\section*{Broyden's second method in Srivastava's limited-memory form}

A self-consistent field (SCF) calculation looks for an input density that reproduces itself as output. Broyden's second method steps toward that density with an approximate inverse Jacobian $G$, which it corrects after each step. This page derives the correction from a least-change condition, rewrites it so that no $N\times N$ matrix is formed on a grid of $N$ points, counts the cost, and applies the result to a model of Na$_{20}$.

\subsection*{Conventions and premises}

The electron density $\rho$ is sampled at points $\mathbf r_k$ with positive quadrature weights $w_k$. We store it as a real column vector $x$ with components $[x]_k=\sqrt{w_k}\,\rho(\mathbf r_k)$. The dot product $a\cdot b=a^Tb$ is then the quadrature of the integral of a product of two densities, and $|a|=\sqrt{a\cdot a}$. Subscripts without square brackets on vectors count iterations. For matrices we use the Frobenius norm, $\|C\|_F^2=\mathrm{tr}(C^TC)$, and the spectral norm $\|C\|_2$, the largest value of $|Ca|$ over unit vectors $a$. The identity matrix is $I$.

One SCF cycle builds the potential of an input $x$ and returns an output density $x_{\mathrm{out}}(x)$. The residual is output minus input,
\begin{equation}
F(x)=x_{\mathrm{out}}(x)-x ,
\end{equation}
and self-consistency means $F=0$. We take $F$ to be continuously differentiable, with Jacobian $J=\partial F/\partial x$. For iterates $x_0,x_1,\dots$ we write $F_n=F(x_n)$ and, for $n\ge1$,
\begin{equation}
\Delta x_n=x_n-x_{n-1},\qquad \Delta F_n=F_n-F_{n-1}.
\end{equation}
Four premises define the method.

\textbf{1. The step.} For invertible $J$, the linearised residual $F_n+J\,\delta x$ vanishes at $\delta x=-J^{-1}F_n$. We replace $J^{-1}$ by a matrix $G_n$ and set
\begin{equation}\label{eq:step}
x_{n+1}=x_n-G_nF_n .
\end{equation}

\textbf{2. The starting matrix.} $G_0$ is fixed, and both its storage and its application to a vector cost $O(N)$. One such choice is $G_0=-\beta I$ with a mixing parameter $\beta>0$. It gives $x_1=(1-\beta)x_0+\beta x_{\mathrm{out}}(x_0)$, which is linear mixing; the minus sign in $G_0$ follows from our sign of $F$.

\textbf{3. The secant condition.} Integrating the derivative of $F$ along the line from $x_{n-1}$ to $x_n$ gives
\begin{equation}
\Delta F_n=\bar J_n\,\Delta x_n,\qquad
\bar J_n=\int_0^1 J(x_{n-1}+t\,\Delta x_n)\,dt .
\end{equation}
The inverse of this mean Jacobian, where it exists, maps $\Delta F_n$ to $\Delta x_n$. We assume $\Delta F_n\neq0$ and demand the same of $G_n$:
\begin{equation}\label{eq:secant}
G_n\,\Delta F_n=\Delta x_n .
\end{equation}

\textbf{4. Least change.} Equation~\eqref{eq:secant} puts $N$ conditions on $N^2$ matrix elements. Among the matrices that satisfy it, $G_n$ is the one that minimises $\|G_n-G_{n-1}\|_F$.

\subsection*{The least-change update}

Write $G_n=G_{n-1}+C$ and define two vectors,
\begin{equation}\label{eq:uv}
u_n=\Delta x_n-G_{n-1}\Delta F_n,\qquad
v_n=\frac{\Delta F_n}{\Delta F_n\cdot\Delta F_n}.
\end{equation}
The vector $u_n$ is the amount by which the old matrix misses the new secant condition, and $v_n$ is normalised so that $v_n\cdot\Delta F_n=1$. The secant condition becomes $C\,\Delta F_n=u_n$.

To separate the part of $C$ that this condition fixes, introduce
\begin{equation}
P_n=\Delta F_n\,v_n^T=\frac{\Delta F_n\,\Delta F_n^T}{|\Delta F_n|^2}.
\end{equation}
This matrix obeys $P_n^T=P_n$ and $P_n^2=P_n$, so it is the orthogonal projector on $\Delta F_n$. Any matrix splits as $C=CP_n+C(I-P_n)$. The cross term in its squared Frobenius norm vanishes by the cyclic property of the trace,
\begin{equation}
\mathrm{tr}\big[P_nC^TC(I-P_n)\big]=\mathrm{tr}\big[C^TC(I-P_n)P_n\big]=0 ,
\end{equation}
because $(I-P_n)P_n=0$. The first part is the outer product $CP_n=(C\Delta F_n)v_n^T$. Since $\|ab^T\|_F=|a|\,|b|$ and $|v_n|=1/|\Delta F_n|$, every matrix $C$ satisfies
\begin{equation}\label{eq:split}
\|C\|_F^2=\frac{|C\,\Delta F_n|^2}{|\Delta F_n|^2}+\|C(I-P_n)\|_F^2 .
\end{equation}

For all matrices that meet the secant condition, the first term has the same value, $|u_n|^2/|\Delta F_n|^2$. The second term is non-negative and vanishes if and only if $C=CP_n=u_nv_n^T$. This matrix does meet the condition, as $u_nv_n^T\Delta F_n=u_n$. It is therefore the unique minimiser:
\begin{equation}\label{eq:update}
G_n=G_{n-1}+u_nv_n^T
=G_{n-1}+\frac{(\Delta x_n-G_{n-1}\Delta F_n)\,\Delta F_n^T}{\Delta F_n\cdot\Delta F_n}.
\end{equation}
This is Broyden's second update. On vectors orthogonal to $\Delta F_n$, the new matrix acts as the old one did. Multiplying all densities and residuals by one constant multiplies $u_n$ by that constant and divides $v_n$ by it, so $G_n$ does not depend on the overall scale of the weights.

\subsection*{Removing the matrix}

Each update adds one outer product. Applying Eq.~\eqref{eq:update} repeatedly, starting from $G_0$, gives
\begin{equation}\label{eq:sum}
G_n=G_0+\sum_{i=1}^{n}u_iv_i^T .
\end{equation}
An outer product acts on a vector $a$ as $(u_iv_i^T)a=(v_i\cdot a)u_i$, which takes one dot product and one scaled vector. Hence
\begin{equation}\label{eq:apply}
G_na=G_0a+\sum_{i=1}^{n}(v_i\cdot a)\,u_i .
\end{equation}

The method uses $G$ in two places, both times in a product with a vector. The first is the definition of $u_i$ in Eq.~\eqref{eq:uv}. Inserting Eq.~\eqref{eq:apply} for $G_{i-1}$ with $a=\Delta F_i$ gives
\begin{equation}\label{eq:urec}
u_i=\Delta x_i-G_0\Delta F_i-\sum_{j=1}^{i-1}(v_j\cdot\Delta F_i)\,u_j ,
\end{equation}
where the sum is empty for $i=1$. The right side contains the newest differences and the earlier pairs $(u_j,v_j)$, so the pairs can be computed in order, and a stored pair is unchanged by later iterations. The second place is the step. With $a=F_n$, Eq.~\eqref{eq:step} becomes
\begin{equation}\label{eq:final}
x_{n+1}=x_n-G_0F_n-\sum_{i=1}^{n}(v_i\cdot F_n)\,u_i .
\end{equation}

Equations~\eqref{eq:sum}, \eqref{eq:urec} and \eqref{eq:final}, with $v_i$ from Eq.~\eqref{eq:uv}, are Srivastava's form of the method. They are an algebraic rearrangement of Eq.~\eqref{eq:update} and generate the same iterates. For $G_0=-\beta I$ the step is the linear-mixing step $\beta F_n$ plus a correction in the span of the stored $u_i$.

To run the method, evaluate $F_0$, set $x_1=x_0-G_0F_0$, and repeat for $n=1,2,\dots$:
\begin{enumerate}
\item Evaluate $F_n$ with one SCF cycle, and stop if $|F_n|$ is below the chosen tolerance.
\item Form $\Delta x_n$, $\Delta F_n$ and $v_n$.
\item Compute $u_n$ from Eq.~\eqref{eq:urec} and store the pair $(u_n,v_n)$.
\item Compute $x_{n+1}$ from Eq.~\eqref{eq:final}, keeping $x_n$ and $F_n$ for the next differences.
\end{enumerate}

\subsection*{Storage and work}

At iteration $n$ the pairs occupy $2nN$ numbers. The current and previous densities and residuals add a fixed number of vectors, and $G_0$ adds $O(N)$ by premise 2. The storage is therefore $O(nN)$, against $N^2$ numbers for a dense $G_n$.

We count a dot product as $2N$ floating-point operations, and likewise the addition of a scaled vector. The evaluation of $F_n$ is the same in both forms and is left out. The sum in Eq.~\eqref{eq:urec} needs $n-1$ operations of each kind, and the sum in Eq.~\eqref{eq:final} needs $n$ of each. Together they cost
\begin{equation}
W_n=4N(n-1)+4Nn=(8n-4)N,\qquad \sum_{n=1}^{m}W_n=4m^2N .
\end{equation}
The differences, the normalisation and the products with $G_0$ add $O(N)$ per iteration. One iteration thus costs $O(nN)$, and a run with $m$ updates costs $O(m^2N)$. The dense form needs two matrix--vector products and one rank-one update per iteration, each of $2N^2$ operations, or $6N^2$ in all. The pairs take less memory than the dense matrix when $2n<N$.

The two sums can be reduced to one. If $x_n$ was produced by Eq.~\eqref{eq:step} without further damping, then $\Delta x_n=-G_{n-1}F_{n-1}$, and Eq.~\eqref{eq:uv} gives $u_n=-G_{n-1}F_{n-1}-G_{n-1}\Delta F_n$. The two terms combine, and inserting the result in $-G_nF_n=-G_{n-1}F_n-(v_n\cdot F_n)u_n$ yields
\begin{equation}\label{eq:short}
u_n=-G_{n-1}F_n,\qquad \Delta x_{n+1}=(1-v_n\cdot F_n)\,u_n .
\end{equation}
One application of Eq.~\eqref{eq:apply} then supplies both the new vector $u_n$ and the next step.

\subsection*{What the stored pairs preserve}

\textbf{Earlier secant conditions.} For $i<n$, subtract Eq.~\eqref{eq:sum} for $G_i$ from the same equation for $G_n$, apply the difference to $\Delta F_i$, and use $G_i\Delta F_i=\Delta x_i$:
\begin{equation}
G_n\Delta F_i-\Delta x_i=\sum_{j=i+1}^{n}(v_j\cdot\Delta F_i)\,u_j .
\end{equation}
An earlier secant condition therefore survives if the later residual differences are orthogonal to $\Delta F_i$. Otherwise it is missed by the amount on the right.

\textbf{A bounded history.} Deleting the oldest pair while keeping the others changes the newest secant relation to
\begin{equation}
(G_n-u_1v_1^T)\,\Delta F_n=\Delta x_n-(v_1\cdot\Delta F_n)\,u_1 ,
\end{equation}
which violates Eq.~\eqref{eq:secant} unless the last term vanishes. A restart avoids this: after $m$ updates, discard all pairs and treat the current density as a new $x_0$. The derivation then applies to each stretch between restarts, and the storage stays $O(mN)$.

\textbf{Electron number.} With $[c]_k=\sqrt{w_k}$, the number of electrons in $x$ is $c\cdot x$. Call a vector $a$ neutral if $c\cdot a=0$. Suppose that $x_0$ and every output density contain $N_e$ electrons, and that $G_0$ maps neutral vectors to neutral vectors, as $-\beta I$ does. If $x_0,\dots,x_n$ contain $N_e$ electrons, all residuals and differences up to index $n$ are neutral. Equation~\eqref{eq:urec} then makes $u_1,\dots,u_n$ neutral in turn, and the step in Eq.~\eqref{eq:final} is a combination of neutral vectors. By induction, every iterate contains $N_e$ electrons.

\subsection*{Convergence for a linear residual}

For this section we add the premise $F(x)=J(x-x_*)$, with a constant invertible $J$ and solution $x_*$, and we keep all pairs. Then $\Delta F_n=J\Delta x_n$. Define $M_n=I-JG_n$, which vanishes when $G_n=J^{-1}$. Equation~\eqref{eq:step} gives
\begin{equation}\label{eq:res}
F_{n+1}=F_n-JG_nF_n=M_nF_n .
\end{equation}
Multiplying the definition of $u_n$ by $J$ gives $Ju_n=M_{n-1}\Delta F_n$, so the update reads
\begin{equation}\label{eq:M}
M_n=M_{n-1}-Ju_nv_n^T=M_{n-1}(I-P_n).
\end{equation}

Suppose further that $q=\|M_0\|_2<1$. An orthogonal projector does not lengthen any vector, so $\|M_n\|_2\le q$ for all $n$, and
\begin{equation}\label{eq:q}
|F_{n+1}|\le q\,|F_n| .
\end{equation}
The triangle inequality gives $|\Delta F_{n+1}|\ge(1-q)|F_n|$. The denominator of $v_{n+1}$ is therefore nonzero as long as the solution has not been reached.

A stronger statement follows from Eq.~\eqref{eq:split} with $C=M_{n-1}$. Combined with Eq.~\eqref{eq:M}, it gives
\begin{equation}
\|M_{n-1}\|_F^2-\|M_n\|_F^2=\eta_n^2,\qquad
\eta_n=\frac{|M_{n-1}\Delta F_n|}{|\Delta F_n|}.
\end{equation}
The left side telescopes when summed over $n$, so $\sum_n\eta_n^2\le\|M_0\|_F^2$ and $\eta_n\to0$. By Eq.~\eqref{eq:res}, $M_{n-1}\Delta F_n=M_{n-1}F_n-F_n$, and this vector has length at least $(1-q)|F_n|$. By Eq.~\eqref{eq:q}, $|\Delta F_n|\le(1+q)|F_{n-1}|$. Inserting both bounds in the definition of $\eta_n$ gives
\begin{equation}
\frac{|F_n|}{|F_{n-1}|}\le\frac{1+q}{1-q}\,\eta_n\;\longrightarrow\;0 .
\end{equation}
For a linear residual with $q<1$, the iteration thus either reaches the solution in finitely many steps or converges superlinearly. Linear mixing keeps $G_n=G_0$ and gives $F_n=M_0^nF_0$ instead.

\subsection*{Illustration: the polarised density of a model Na$_{20}$ cluster}

\textbf{Model.} We represent the cluster by $N_e=20$ electrons, one per atom, confined to a sphere that carries a uniform neutralising background. The assumed Wigner--Seitz radius is $r_s=0.21$ nm, so the sphere has radius $R=N_e^{1/3}r_s=0.570$ nm. The electrons follow Thomas--Fermi theory without exchange and correlation. We seek their density to first order in a uniform static field $\mathcal E$ along $z$, using SI units with $e>0$. All results below belong to this model.

Without the field the density is uniform, $\rho_0=3/(4\pi r_s^3)$, with Fermi wave number $k_F=(3\pi^2\rho_0)^{1/3}$. The Thomas--Fermi relation between density, potential energy $U$ and chemical potential $\mu$ is $\hbar^2(3\pi^2\rho)^{2/3}/(2m_e)+U=\mu$. Linearising it gives
\begin{equation}
\delta\rho_{\mathrm{out}}=-D\,(\delta U-\delta\mu),\qquad D=\frac{m_ek_F}{\pi^2\hbar^2}.
\end{equation}
Here $\delta U$ is $e\mathcal Ez$ plus the Hartree potential energy of the input $\delta\rho$. With $s=r/R$ and polar angle $\theta$, write $\delta\rho=-De\mathcal ER\,f(s)\cos\theta$. Then $\delta U$ is also proportional to $\cos\theta$, which integrates to zero over the sphere, so a fixed electron number requires $\delta\mu=0$.

The dipole term of the multipole expansion of $1/|\mathbf r-\mathbf r'|$ turns the angular integral of $\cos\theta'$ into $(4\pi/3)(r_</r_>^2)\cos\theta$, where $<$ and $>$ mark the smaller and the larger radius. The SCF map becomes
\begin{equation}\label{eq:map}
f_{\mathrm{out}}(s)=s-\frac{\lambda}{3}\left[\frac1{s^2}\int_0^s t^3f(t)\,dt+s\int_s^1f(t)\,dt\right],
\end{equation}
with $\lambda=e^2DR^2/\varepsilon_0=71.4$. The induced dipole moment $p=-e\int z\,\delta\rho\,d^3r$ defines a reduced polarisability,
\begin{equation}\label{eq:alpha}
\alpha=\frac{p}{4\pi\varepsilon_0R^3\mathcal E}=\frac{\lambda}{3}\int_0^1s^3f(s)\,ds .
\end{equation}

\textbf{Continuum solution.} Set $f_{\mathrm{out}}=f$ in Eq.~\eqref{eq:map}. Differentiating gives $f''+2f'/s-2f/s^2=\lambda f$ and the boundary condition $2f(1)+f'(1)=3$. Comparison with Eq.~\eqref{eq:alpha} at $s=1$ gives $\alpha=1-f(1)$. With $y=\sqrt\lambda$, the solution that is regular at the origin is
\begin{equation}\label{eq:cont}
f(s)=\frac{3\,(ys\cosh ys-\sinh ys)}{(ys)^2\sinh y},\qquad
\alpha=1-\frac{3\coth y}{y}+\frac{3}{y^2}=0.6871.
\end{equation}

\textbf{Grid problem.} We use $N=40$ radial midpoints $s_k=(k-\tfrac12)h$ with $h=1/N$. The volume weights are proportional to $s_k^2$ and their overall scale does not affect $G_n$, so we store $[x]_k=s_kf(s_k)$. The midpoint rule applied to Eq.~\eqref{eq:map} gives
\begin{equation}
F(x)=b-Ax,\qquad [b]_k=s_k^2,\qquad
[A]_{kl}=\delta_{kl}+\frac{\lambda h}{3}\,\frac{\min(s_k,s_l)^2}{\max(s_k,s_l)} ,
\end{equation}
and Eq.~\eqref{eq:alpha} becomes $\alpha_n=(\lambda h/3)\,b\cdot x_n$. The residual is linear, with $J=-A$. The matrix $A$ is symmetric, and its eigenvalues run from $a_{\min}=1.01$ to $a_{\max}=8.24$.

For $G_0=-\beta I$ we have $M_0=I-\beta A$, so $q$ is the larger of $|1-\beta a_{\min}|$ and $|1-\beta a_{\max}|$. The condition $q<1$ requires $\beta<2/a_{\max}=0.243$. We choose $\beta=0.2$, which gives $q=0.799$, and start from the unpolarised density, $x_0=0$. The table compares Eqs.~\eqref{eq:urec} and \eqref{eq:final} with linear mixing at the same $\beta$; both use one SCF cycle per step.

\begin{center}
\begin{tabular}{rccc}
\hline
$n$ & $|F_n|/|F_0|$, linear & $|F_n|/|F_0|$, Broyden & $\alpha_n$, Broyden\\
\hline
0 & $1$ & $1$ & $0$\\
1 & $0.639$ & $0.639$ & $0.9521$\\
2 & $0.412$ & $0.101$ & $0.6220$\\
4 & $0.173$ & $0.0192$ & $0.6810$\\
6 & $0.0733$ & $0.00295$ & $0.6854$\\
8 & $0.0312$ & $3.33 \times 10^{-4}$ & $0.6855$\\
10 & $0.0134$ & $2.80 \times 10^{-5}$ & $0.6855$\\
\hline
\end{tabular}
\end{center}

The first steps coincide because no pair has been stored yet. Over the ten Broyden steps, the largest ratio $|F_{n+1}|/|F_n|$ is $0.736$, below $q$ as Eq.~\eqref{eq:q} requires. After ten steps the residual of linear mixing is larger than the Broyden residual by a factor of $480$.

The relative residual $|F_n|/|F_0|$ of both methods is plotted against $n$ on a logarithmic scale, for $\beta=0.2$ and $N=40$, together with the bound $q^n$ that follows from Eq.~\eqref{eq:q}. Linear mixing follows a nearly straight line below the bound, with a mean factor of $0.65$ per step. The Broyden residual drops below that line at $n=2$, when the first stored pair enters the step, and the gap widens over the following iterations.

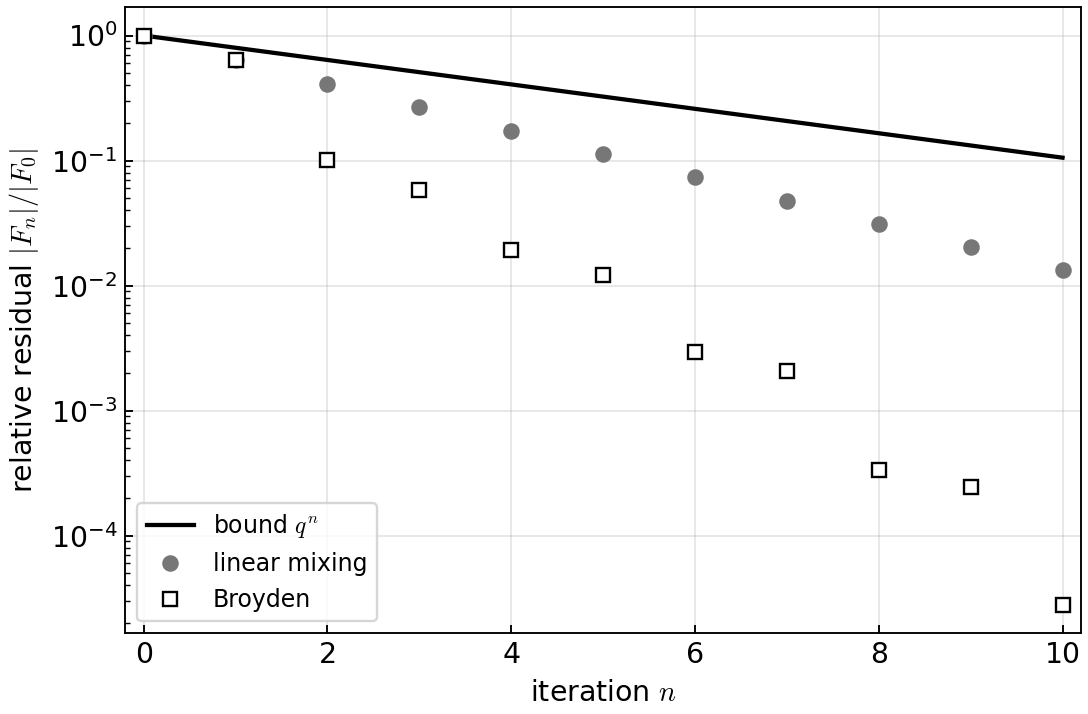

Since $x_n-x_*=-A^{-1}F_n$, the iteration error of $\alpha_{10}$ is at most $(\lambda h/3)\,|b|\,|F_{10}|/a_{\min}=1.3 \times 10^{-4}$. The difference between $\alpha_{10}$ and the continuum value in Eq.~\eqref{eq:cont}, which also contains the grid error, is $0.22$ per cent.

The tenth step uses nine pairs, or $720$ numbers, against $1600$ for the dense matrix. If the density of the same cluster is stored without symmetry on a Cartesian grid of $64$ points per side, then $N=262144$. At 8 bytes per number, nine pairs then occupy $37.7$ MB, while the dense matrix occupies $550$ GB.